# Van der Ziel channel noise from the linear to the saturated region

## Result

The drain current noise of a long-channel n-type MOSFET with constant mobility has the spectral density

$$
S_{id}=4kT\,\gamma\,g_{d0},\qquad
\gamma=\frac{2}{3}\,\frac{1+\eta+\eta^2}{1+\eta},\qquad
\eta=1-\frac{V_{DS}}{V_{DSsat}}
$$

for $0\le V_{DS}\le V_{DSsat}$. Here $g_{d0}$ is the drain conductance at $V_{DS}=0$ and at the same gate voltage. The factor $\gamma$ falls steadily from 1 at $V_{DS}=0$ to 2/3 at $V_{DS}=V_{DSsat}$, and it keeps the value 2/3 in saturation.

For a transistor used as a tunable resistor in the triode region, two further conductances matter: the chord conductance $g_{dc}=I_0/V_{DS}$ and the differential conductance $g_{ds}=\partial I_0/\partial V_{DS}$. The noise is related to them by

$$
\frac{S_{id}}{4kT\,g_{dc}}=1+\frac{(1-\eta)^2}{3(1+\eta)^2},\qquad
\frac{S_{id}}{4kT\,g_{ds}}=\frac{\gamma}{\eta}=1+\frac{(1-\eta)(2+\eta)}{3\eta(1+\eta)} .
$$

The first relation is for $0<V_{DS}\le V_{DSsat}$, the second for $0\le V_{DS}<V_{DSsat}$.

## Conventions and premises

Spectral densities are one-sided: the mean-square current in a band of width $B$ over which $S_{id}$ is constant is $S_{id}B$. The coordinate $x$ runs from the source at $x=0$ to the drain at $x=L$. The channel potential $V(x)$ is measured from the source, so $V(0)=0$ and $V(L)=V_{DS}$. Current is counted positive from drain to source. The absolute temperature is $T$ and Boltzmann's constant is $k$.

1. **Channel charge.** The gradual-channel approximation holds, and the threshold voltage $V_T$ is the same at every $x$. The magnitude of the mobile charge per area is $C_{ox}(V_{GT}-V)$, with $V_{GT}=V_{GS}-V_T>0$ and $C_{ox}$ the gate capacitance per area. This charge reaches zero at the drain end when $V_{DS}=V_{GT}$, so $V_{DSsat}=V_{GT}$.
2. **Transport.** The current is drift current, with a mobility $\mu$ that depends neither on position nor on field. The channel width $W$ is constant.
3. **Slow fluctuations.** The frequency is low enough that the instantaneous current is the same at every $x$. The terminal voltages are held fixed, and there is no series resistance.
4. **Local thermal noise.** Each short slice of channel carries the Nyquist noise of its own conductance at temperature $T$. The frequency $f$ satisfies $hf\ll kT$, with $h$ Planck's constant, so that the classical Nyquist formula applies. The noise sources of different slices are independent, and their strength is evaluated on the noise-free potential profile. No other noise source is present.
5. **Saturation.** For $V_{DS}\ge V_{DSsat}$ the current and its noise keep the values they approach as $V_{DS}\to V_{DSsat}$ from below. Channel-length modulation is thereby excluded.

## Proof

### Step 1: the noise-free channel

A slice of length $dx$ has the conductance $g(V)/dx$, where premises 1 and 2 give

$$
g(V)=\mu W C_{ox}(V_{GT}-V)=g_0u,\qquad
g_0=\mu W C_{ox}V_{GT},\qquad u=1-\frac{V}{V_{GT}} .
$$

The quantity $g$ is a conductance times a length. The variable $u$ is the local channel charge divided by its value at the source. It equals 1 at the source and $\eta$ at the drain.

The noise-free current $I_0$ is the same at every $x$. Since $dV=-V_{GT}\,du$,

$$
I_0=g(V)\frac{dV}{dx}=-g_0V_{GT}\,u\frac{du}{dx}
=-\frac{g_0V_{GT}}{2}\frac{d(u^2)}{dx}.
$$

Integration from the source to $x$ gives

$$
I_0x=\frac{g_0V_{GT}}{2}\,(1-u^2).
$$

At $x=L$, where $u=\eta$, this becomes

$$
I_0=\frac{g_0V_{GT}}{2L}(1-\eta^2).
$$

Division of the two equations gives the charge profile

$$
u^2=1-(1-\eta^2)\frac{x}{L}.
$$

For $\eta=1$ both equations reduce to $0=0$ after insertion of $u=1$. The profile formula then gives $u=1$ everywhere, which is the uniform channel at $V_{DS}=0$.

The differential conductance follows from $\partial\eta/\partial V_{DS}=-1/V_{GT}$:

$$
g_{ds}=\frac{\partial I_0}{\partial V_{DS}}
=\frac{g_0V_{GT}}{2L}(-2\eta)\left(-\frac{1}{V_{GT}}\right)
=\frac{g_0}{L}\,\eta .
$$

At $V_{DS}=0$ it equals $g_{d0}=g_0/L$. Hence $g_{ds}=\eta\,g_{d0}$.

### Step 2: from a local source to the drain current

Take first $0\le V_{DS}<V_{DSsat}$, so that $g>0$ along the whole channel. Divide the channel into $N$ slices of length $\Delta=L/N$. Slice $k$ lies between the potentials $V_{k-1}$ and $V_k$, with $V_0=0$ and $V_N=V_{DS}$. Define

$$
\Phi(V)=\int_0^V g(V')\,dV' .
$$

Without noise, integration of $I\,dx=g\,dV$ over the slice gives $I\Delta=\Phi(V_k)-\Phi(V_{k-1})$. With noise, a current source $\xi_k(t)$ acts in parallel with the slice. The part of the total current $I(t)$ that drifts through the slice is then $I-\xi_k$, and

$$
(I-\xi_k)\Delta=\Phi(V_k)-\Phi(V_{k-1}).
$$

By premise 3 the same $I(t)$ flows through every slice. Summation over $k$ therefore removes all internal potentials:

$$
IL-\Delta\sum_{k=1}^{N}\xi_k=\Phi(V_{DS})-\Phi(0)=I_0L .
$$

The last equality is the noise-free equation summed in the same way. The fluctuation $i=I-I_0$ is

$$
i(t)=\frac{\Delta}{L}\sum_{k=1}^{N}\xi_k(t).
$$

Each source thus reaches the drain with the same weight $\Delta/L$, although the channel conductance varies with position. The internal potentials may fluctuate; their effect is contained in the differences of $\Phi$, which cancel between neighbouring slices.

### Step 3: adding the independent sources

The conductance of slice $k$ is $g_k/\Delta$. By premise 4 its noise source has the spectral density $4kTg_k/\Delta$. Spectral densities of independent sources add with the squares of their weights:

$$
S_{id}=\frac{\Delta^2}{L^2}\sum_{k=1}^{N}\frac{4kTg_k}{\Delta}
=\frac{4kT}{L^2}\sum_{k=1}^{N}g_k\Delta .
$$

As $N\to\infty$ the sum becomes an integral:

$$
S_{id}=\frac{4kT}{L^2}\int_0^L g\,dx .
$$

The magnitude of the total mobile charge is $|Q|=\int_0^L WC_{ox}(V_{GT}-V)\,dx=\mu^{-1}\int_0^L g\,dx$. An equivalent form is therefore $S_{id}=4kT\mu|Q|/L^2$.

### Step 4: the integral

Insert $g=g_0u$ and $g_{d0}=g_0/L$, and write $s=x/L$. Then $S_{id}=4kT\gamma g_{d0}$ with

$$
\gamma=\int_0^1u\,ds=\int_0^1\sqrt{1-(1-\eta^2)s}\;ds .
$$

For $\eta<1$ the profile gives $s=(1-u^2)/(1-\eta^2)$ and $ds=-2u\,du/(1-\eta^2)$. The limits $s=0$ and $s=1$ correspond to $u=1$ and $u=\eta$. Hence

$$
\gamma=\frac{2}{1-\eta^2}\int_\eta^1u^2\,du
=\frac{2}{3}\,\frac{1-\eta^3}{1-\eta^2}
=\frac{2}{3}\,\frac{1+\eta+\eta^2}{1+\eta}.
$$

The last step cancels the common factor $1-\eta$. For $\eta=1$ the integrand $u$ is 1, so $\gamma=1$. The final expression also gives 1 there, and it is valid for every $0<\eta\le1$.

### Step 5: the two ends of the range

Since $1+\eta+\eta^2=\eta(1+\eta)+1$,

$$
\gamma=\frac{2}{3}\left(\eta+\frac{1}{1+\eta}\right),\qquad
\frac{d\gamma}{d\eta}=\frac{2}{3}\left[1-\frac{1}{(1+\eta)^2}\right].
$$

The derivative is positive for $0<\eta\le1$. A rise of $V_{DS}$ at fixed $V_{GS}$ lowers $\eta$ and therefore lowers $\gamma$. The limit $\eta\to0$ gives $\gamma=2/3$. Premise 5 carries this value through saturation, which completes the proof of the main result.

## Consequences for a tunable resistor

The current from Step 1, written with $V_{DS}=V_{GT}(1-\eta)$, gives the chord conductance

$$
g_{dc}=\frac{I_0}{V_{DS}}
=\frac{g_{d0}V_{GT}(1-\eta^2)}{2V_{GT}(1-\eta)}
=\frac{1+\eta}{2}\,g_{d0}.
$$

Division of the noise formula by $4kTg_{dc}$ yields

$$
\frac{S_{id}}{4kTg_{dc}}
=\frac{4}{3}\,\frac{1+\eta+\eta^2}{(1+\eta)^2}
=1+\frac{(1-\eta)^2}{3(1+\eta)^2},
$$

because $4(1+\eta+\eta^2)-3(1+\eta)^2=(1-\eta)^2$. The ratio tends to 1 as $V_{DS}\to0$ and reaches 4/3 at the onset of saturation.

This excess comes from two different averages over the channel. The noise contains the arithmetic mean of $g$ over $x$. The chord resistance is the series sum $1/g_{dc}=\int_0^Ldx/g$, and thus contains the mean of $1/g$. The Cauchy–Schwarz inequality gives

$$
\left(\int_0^Lg\,dx\right)\left(\int_0^L\frac{dx}{g}\right)\ge L^2,
$$

which is the statement $S_{id}\ge4kTg_{dc}$. Equality requires a uniform channel.

A small signal superposed on the bias meets $g_{ds}=\eta g_{d0}$. An equivalent noise temperature $T_{eq}$ can be defined by $S_{id}=4kT_{eq}g_{ds}$, so that

$$
T_{eq}=T\,\frac{\gamma}{\eta}
=T\left[1+\frac{(1-\eta)(2+\eta)}{3\eta(1+\eta)}\right].
$$

The second form follows from $2(1+\eta+\eta^2)-3\eta(1+\eta)=2-\eta-\eta^2=(1-\eta)(2+\eta)$. At $V_{DS}=0$ it gives $T_{eq}=T$: the unbiased channel has the Nyquist noise of its differential conductance. For $0<\eta<1$ the added term is positive, so the biased resistor is noisier than a resistor of conductance $g_{ds}$ at temperature $T$.

The plot below compares $\gamma=S_{id}/(4kTg_{d0})$ with the chord and differential conductances, both divided by $g_{d0}$, as $V_{DS}$ rises at fixed $V_{GS}$ and $T$. All three start at 1, but the noise falls the least: it levels off at 2/3 at the onset of saturation, where $g_{dc}/g_{d0}$ has dropped to 1/2 and $g_{ds}$ to zero.

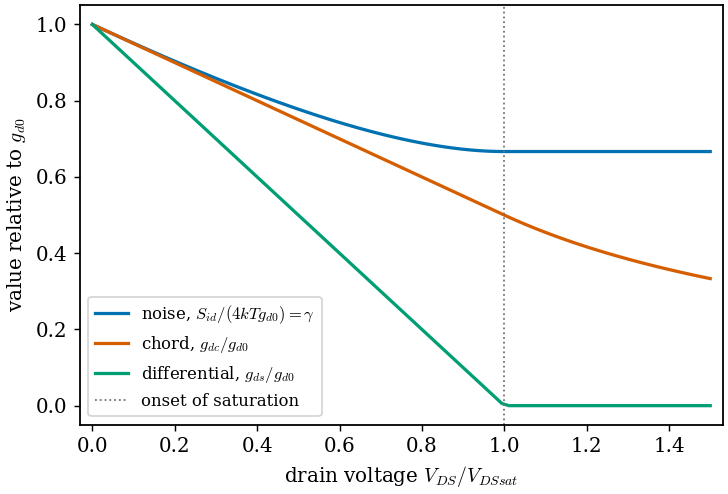

## Numerical illustration: a triode-region NMOS at two gate voltages

A model NMOS transistor has an assumed transconductance parameter $\mu C_{ox}=$ 0.2 mA/V², an assumed aspect ratio $W/L=$ 20 and an assumed threshold voltage $V_T=$ 0.5 V. It works as a resistor at $T=$ 300 K with $V_{DS}=$ 0.1 V. The gate voltage is switched between 1.0 V and 0.7 V. The noise is collected in a band of width $B=$ 1 MHz that satisfies premises 3 and 4.

At the higher gate voltage, $V_{GT}=$ 0.500 V exceeds $V_{DS}$, so the transistor is in the triode region. The steps are

$$
\eta=1-\frac{V_{DS}}{V_{GT}},\qquad
g_{d0}=\mu C_{ox}\frac{W}{L}V_{GT},\qquad
S_{id}=4kT\gamma g_{d0},\qquad
i_{rms}=\sqrt{S_{id}B}.
$$

They give $\eta=$ 0.800, $\gamma=$ 0.904 and $g_{d0}=$ 2 mS. The same steps at the lower gate voltage complete the table.

| Quantity | $V_{GS}=$ 1.0 V | $V_{GS}=$ 0.7 V |
|---|---:|---:|
| $V_{GT}$ (V) | 0.500 | 0.200 |
| $\eta$ | 0.800 | 0.500 |
| $\gamma$ | 0.904 | 0.778 |
| $g_{d0}$ (mS) | 2 | 0.800 |
| $g_{dc}$ (mS) | 1.80 | 0.600 |
| $g_{ds}$ (mS) | 1.60 | 0.400 |
| $S_{id}$ (A²/Hz) | 2.99 × 10⁻²³ | 1.03 × 10⁻²³ |
| $i_{rms}$ in the band (nA) | 5.47 | 3.21 |
| $S_{id}/(4kTg_{dc})$ | 1.00 | 1.04 |
| $T_{eq}$ (K) | 339 | 467 |

Lowering the gate voltage at fixed $V_{DS}$ reduces the noise current of this model resistor. The differential conductance falls by a larger factor than $S_{id}$, so the equivalent noise temperature rises from 339 K to 467 K.